**Product rule and classical entropy of a mass defect**

Dear colleague,

Replace one atom of a crystal by a heavier or lighter isotope, and every vibrational frequency may shift by an amount that depends on the lattice. The product of all frequencies nevertheless changes by a factor that contains the two masses alone. From this follow the high-temperature changes of free energy and entropy. I derive them below, add the first quantum correction with a bound on what remains, and finish with numbers.

## Premises and notation

1. The crystal has $N$ movable atoms with masses $m_i$. The displacements form a column $u$ with $3N$ components, and the potential energy is harmonic, $U=\tfrac12 u^T\Phi u$, with a real symmetric matrix $\Phi$.
2. The crystal is held in place by fixed sites at its boundary, and it is stable. Then $\Phi$ is positive definite. A crystal that can drift is treated separately below.
3. Atom 0 has mass $M$ before the substitution and $M'$ after it. All other masses, the equilibrium positions and $\Phi$ stay the same, and $\Phi$ does not depend on temperature.
4. The substituted atom stays on its site. The entropy below therefore contains no contribution from the number of ways to arrange isotopes.

Primes denote quantities after the substitution, and $\Delta$ means "after minus before". I write $k$ for Boltzmann's constant, $T$ for the temperature, and $\Phi_{00}$ for the $3\times3$ block of $\Phi$ that belongs to atom 0. The diagonal matrix $\mathcal M$ carries each mass $m_i$ three times.

## The product rule

The equation of motion is $\mathcal M\ddot u=-\Phi u$. A solution oscillating at angular frequency $\omega$ obeys

$$\mathcal M^{-1}\Phi\,u=\omega^2u .$$

The matrix $\mathcal M^{-1}\Phi$ is similar to the symmetric matrix

$$D=\mathcal M^{-1/2}\,\Phi\,\mathcal M^{-1/2},$$

because $D=\mathcal M^{1/2}(\mathcal M^{-1}\Phi)\mathcal M^{-1/2}$. Since $\Phi$ is positive definite, so is $D$, and its $3N$ eigenvalues $\omega_j^2$ are real and positive. A determinant is the product of the eigenvalues, hence

$$\prod_{j=1}^{3N}\omega_j^2=\det(\mathcal M^{-1}\Phi)=\frac{\det\Phi}{\prod_i m_i^3}.$$

The substitution leaves $\det\Phi$ and all masses except one unchanged. In the ratio of the two products everything cancels but the three entries of atom 0:

$$\prod_j\frac{\omega_j'^2}{\omega_j^2}=\left(\frac{M}{M'}\right)^3 .$$

The positive square root is the product rule,

$$\boxed{\;\prod_{j=1}^{3N}\frac{\omega_j'}{\omega_j}=\left(\frac{M}{M'}\right)^{3/2}\;}$$

You need not decide which new mode descends from which old one, since the product does not depend on the pairing. If you have a complete list of calculated frequencies before and after the substitution, the sum of all $\ln(\omega_j'/\omega_j)$ must equal $-\tfrac32\ln(M'/M)$.

## If the crystal can drift

With periodic boundary conditions and no fixed sites, $\Phi$ has zero eigenvalues. Let its null space consist of the three uniform translations. Both determinants then vanish, and the rule has to be restated for the other $3N-3$ modes.

Start from an identity that holds for any $s>0$:

$$\det(\Phi+s\mathcal M)=\det\mathcal M\prod_j(s+\omega_j^2).$$

Three of the $\omega_j$ are zero, so after division by $s^3$ the right side tends to $\det\mathcal M\prod_j^{*}\omega_j^2$ as $s\to0$. The star restricts the product to nonzero frequencies.

For the left side, choose an orthonormal basis whose first three vectors are the uniform translations, with components $N^{-1/2}$ on each atom. In this basis $\Phi$ has zeros in its first three rows and columns. Let $\hat\Phi$ be the remaining block. The first three rows of $\Phi+s\mathcal M$ are proportional to $s$, and taking that factor out of each removes $s^3$. As $s\to0$ the remaining matrix becomes block triangular. Its diagonal blocks are $\hat\Phi$ and $(M_{\rm tot}/N)$ times the $3\times3$ unit matrix, where $M_{\rm tot}$ is the total mass. Therefore

$$\prod_j{}^{*}\,\omega_j^2=\frac{(M_{\rm tot}/N)^3\det\hat\Phi}{\prod_i m_i^3},\qquad
\prod_j{}^{*}\,\frac{\omega_j'}{\omega_j}=\left(\frac{M}{M'}\right)^{3/2}\left(\frac{M_{\rm tot}'}{M_{\rm tot}}\right)^{3/2}.$$

Since $M_{\rm tot}'=M_{\rm tot}+M'-M$, the last factor tends to 1 as the crystal grows. From here on I return to the held crystal.

## Classical free energy and entropy

Each mode is a quantum harmonic oscillator. With $x_j=\hbar\omega_j/kT$, its partition function is the geometric series

$$\sum_{n=0}^\infty e^{-(n+1/2)x_j}=\frac1{2\sinh(x_j/2)},$$

and the free energy of the crystal, apart from the static energy that the substitution does not change, is

$$F=kT\sum_j\ln\!\left[2\sinh\frac{x_j}{2}\right].$$

When every $x_j$ is small, $2\sinh(x_j/2)$ may be replaced by $x_j$. This gives the classical form $F_{\rm cl}=kT\sum_j\ln(\hbar\omega_j/kT)$. In the difference, $\hbar$ and $kT$ cancel inside the logarithm:

$$\Delta F_{\rm cl}=kT\ln\prod_j\frac{\omega_j'}{\omega_j}.$$

The product rule turns this into

$$\boxed{\;\Delta F_{\rm cl}=\tfrac32kT\ln\frac{M}{M'}\;}$$

Because $S=-\partial F/\partial T$ at fixed positions and force constants,

$$\boxed{\;\Delta S_{\rm cl}=\tfrac32k\ln\frac{M'}{M}\;}$$

A heavier isotope raises the entropy and lowers the free energy. Neither expression contains a force constant or a property of the lattice. The classical energy change $\Delta F_{\rm cl}+T\Delta S_{\rm cl}$ is zero.

The same result can be read from the classical partition function. Its momentum integral for atom $i$ gives $(2\pi m_ikT)^{3/2}$, while the integral over positions contains $U$ and no mass. Replacing $M$ by $M'$ multiplies the partition function by $(M'/M)^{3/2}$, and $-kT$ times the logarithm of this factor is $\Delta F_{\rm cl}$. This second argument makes no use of the harmonic form of $U$. It requires a position integral that converges and is the same for both isotopes.

## How the free energy depends on one mass

For the quantum correction, let the mass $m$ of atom 0 vary continuously from $M$ to $M'$. This keeps the calculation local, so that the remainder will not grow with the number of atoms.

Let $P$ be the projector onto the three coordinates of atom 0. Differentiating $\mathcal M^{-1/2}$ gives $-P\mathcal M^{-1/2}/(2m)$, and so

$$\frac{dD}{dm}=-\frac1{2m}(PD+DP).$$

For a power $D^n$, cyclic invariance of the trace gives $d\,{\rm Tr}D^n/dm=n\,{\rm Tr}(D^{n-1}dD/dm)=-(n/m){\rm Tr}(PD^n)$. By linearity this extends to polynomials. Approximating a function and its derivative by polynomials on an interval of positive numbers that contains the spectrum extends it to any smooth $f$:

$$\frac{d}{dm}{\rm Tr}f(D)=-\frac1m{\rm Tr}\big[P\,D f'(D)\big].$$

The free energy has this form with $f(\lambda)=kT\ln[2\sinh(\hbar\sqrt\lambda/2kT)]$. For this function

$$\lambda f'(\lambda)=\frac{kT}{2}\,g(x),\qquad g(x)=\frac x2\coth\frac x2,\qquad x=\frac{\hbar\sqrt\lambda}{kT}.$$

Let $w_j$ be the squared length of the part of the normalised eigenvector $j$ of $D$ that sits on atom 0. Evaluating the trace in the eigenvectors of $D$ gives

$$\frac{dF}{dm}=-\frac{kT}{2m}\sum_jw_j\,g(x_j).$$

Two sums over the weights are needed. Completeness of the eigenvectors gives the first, and the diagonal block of $D$ gives the second:

$$\sum_jw_j={\rm Tr}P=3,\qquad \sum_jw_j\omega_j^2={\rm Tr}(PD)=\frac{{\rm Tr}\,\Phi_{00}}{m}.$$

## The first quantum correction

The partial-fraction expansion of the hyperbolic cotangent is, with $a_n=2\pi n$,

$$g(x)=1+\sum_{n=1}^\infty\frac{2x^2}{x^2+a_n^2}.$$

Split each term as

$$\frac{2x^2}{x^2+a_n^2}=\frac{2x^2}{a_n^2}-\frac{2x^4}{a_n^2(x^2+a_n^2)}.$$

Since $\sum n^{-2}=\pi^2/6$, the first parts add up to $x^2/12$. The second parts are subtracted, and each is at most $2x^4/a_n^4$. With $\sum n^{-4}=\pi^4/90$ this yields

$$1+\frac{x^2}{12}-\frac{x^4}{6!}\le g(x)\le1+\frac{x^2}{12}.$$

Insert the first two terms into $dF/dm$ and use the two sums:

$$\frac{dF}{dm}\simeq-\frac{3kT}{2m}-\frac{\hbar^2\,{\rm Tr}\,\Phi_{00}}{24\,kT\,m^2}.$$

Integration from $M$ to $M'$ returns the classical term and adds the correction:

$$\boxed{\;\Delta F=\tfrac32kT\ln\frac{M}{M'}+\frac{\hbar^2\,{\rm Tr}\,\Phi_{00}}{24\,kT}\left(\frac1{M'}-\frac1M\right)+R_F\;}$$

The lattice enters the correction through the force constants that act on atom 0 when it alone is displaced.

To bound $R_F$, let $\Omega$ be the highest frequency of the crystal when atom 0 carries the lighter of the two masses, and put $X=\hbar\Omega/kT$. The highest squared frequency is the maximum of $u^T\Phi u/u^T\mathcal Mu$. A larger $m$ increases the denominator and leaves the positive numerator alone, so no frequency exceeds $\Omega$ anywhere along the path. For $M'>M$ the inequality for $g$ then gives

$$0\le R_F\le\frac32\,kT\,\frac{X^4}{6!}\ln\frac{M'}{M}.$$

For $M'<M$, exchange the two isotopes and reverse the sign of every change. The bound contains no $N$. The classical result therefore holds for $T\gg\hbar\Omega/k$ whatever the size of the crystal.

## The entropy to the same order

Differentiate $-dF/dm$ with respect to $T$. Since $x\propto1/T$, the derivative of $Tg(x)$ is $h(x)=g-xg'$, and

$$\frac{dS}{dm}=\frac{k}{2m}\sum_jw_jh(x_j),\qquad h(x)=\frac{(x/2)^2}{\sinh^2(x/2)}.$$

Applying $g-xg'$ to the partial fractions gives

$$h(x)=1-\frac{x^2}{12}+\sum_{n=1}^\infty\frac{2x^4(x^2+3a_n^2)}{a_n^2(x^2+a_n^2)^2}.$$

Each term of the sum is positive and at most $6x^4/a_n^4$, because $3(x^2+a_n^2)^2-a_n^2(x^2+3a_n^2)=3x^4+5a_n^2x^2\ge0$. The sum therefore lies between 0 and $3x^4/6!$. Integrating over $m$ as before,

$$\Delta S=\tfrac32k\ln\frac{M'}{M}+\frac{\hbar^2\,{\rm Tr}\,\Phi_{00}}{24\,kT^2}\left(\frac1{M'}-\frac1M\right)+R_S,$$

and for $M'>M$

$$0\le R_S\le\frac92\,k\,\frac{X^4}{6!}\ln\frac{M'}{M}.$$

For a heavier isotope the correction makes $\Delta F$ more negative and reduces the gain in entropy.

## Numbers for an isotope in a model silicon crystal

Take a model crystal of $^{28}$Si in which one atom is replaced by $^{30}$Si. The masses are $M=$ 27.977 amu and $M'=$ 29.974 amu, and the temperature is 1200 K.

In the model each atom is bound to four neighbours. A bond between atoms $i$ and $j$ has energy $\tfrac12(u_i-u_j)^TB(u_i-u_j)$ with a positive definite $3\times3$ matrix $B$, which may differ from bond to bond. The four matrices at each atom add up to $\gamma$ times the unit matrix, with an assumed $\gamma=$ 14 eV/Å$^2$. Displacing atom 0 alone shows that $\Phi_{00}$ is $\gamma$ times the unit matrix, so ${\rm Tr}\,\Phi_{00}=3\gamma$.

The model also limits $\Omega$. For each bond, $(u_i-u_j)^TB(u_i-u_j)\le2u_i^TBu_i+2u_j^TBu_j$, since the difference of the two sides is $(u_i+u_j)^TB(u_i+u_j)\ge0$. Summing over bonds gives $u^T\Phi u\le2\gamma\,u^Tu$. With the host mass on every site, $\Omega^2\le2\gamma/M$. Hence $X$ is at most 0.625, and I use this value in the bounds.

The results for one substituted atom are:

| Quantity | Value |
|---|---|
| Product of all $\omega_j'/\omega_j$ | 0.9017 |
| Classical $\Delta F$ | −10.7 meV |
| Quantum correction to $\Delta F$ | −0.168 meV |
| Upper bound on $R_F$ | 0.0023 meV |
| Classical $\Delta S$ | 0.103 $k$ |
| Quantum correction to $\Delta S$ | −0.00163 $k$ |
| Upper bound on $R_S$ | 6.6 × 10⁻⁵ $k$ |

The first row and the two classical changes follow from the masses and the temperature. The corrections and bounds also depend on the assumed $\gamma$ and belong to the model. In this model the correction to $\Delta F$ is 1.6 percent of the classical term. Together they place $\Delta F$ between -10.863 meV and -10.861 meV, and $\Delta S$ between 0.1018 $k$ and 0.1019 $k$.

The classical entropy change is compared here with the lower and upper bounds on the full $\Delta S$ of the model crystal as the temperature varies, with the two masses and $\gamma=$ 14 eV/Å$^2$ held fixed. Both bounds lie below the classical value throughout the range shown. As the temperature rises, they close in on each other and approach that value from below.

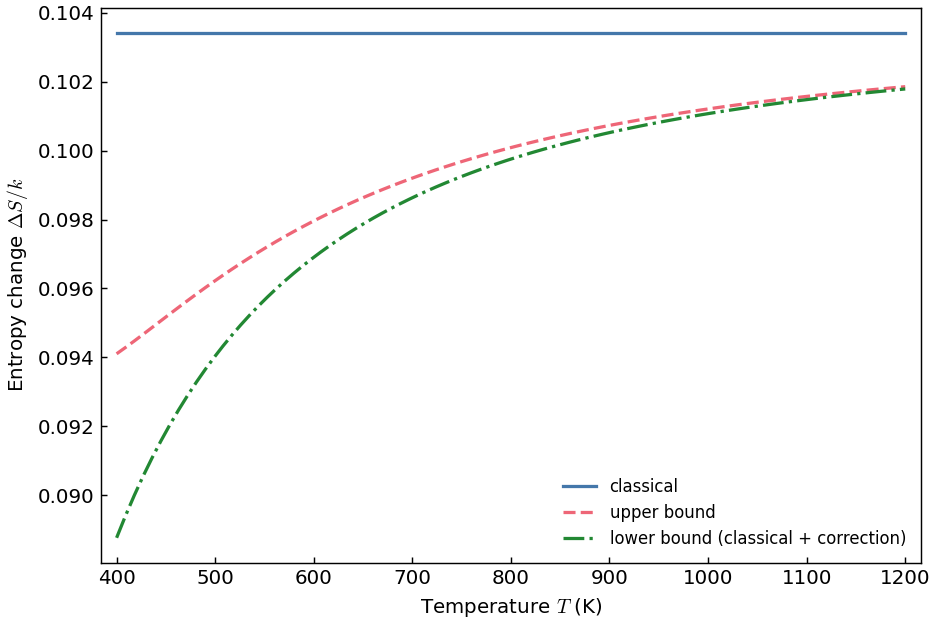

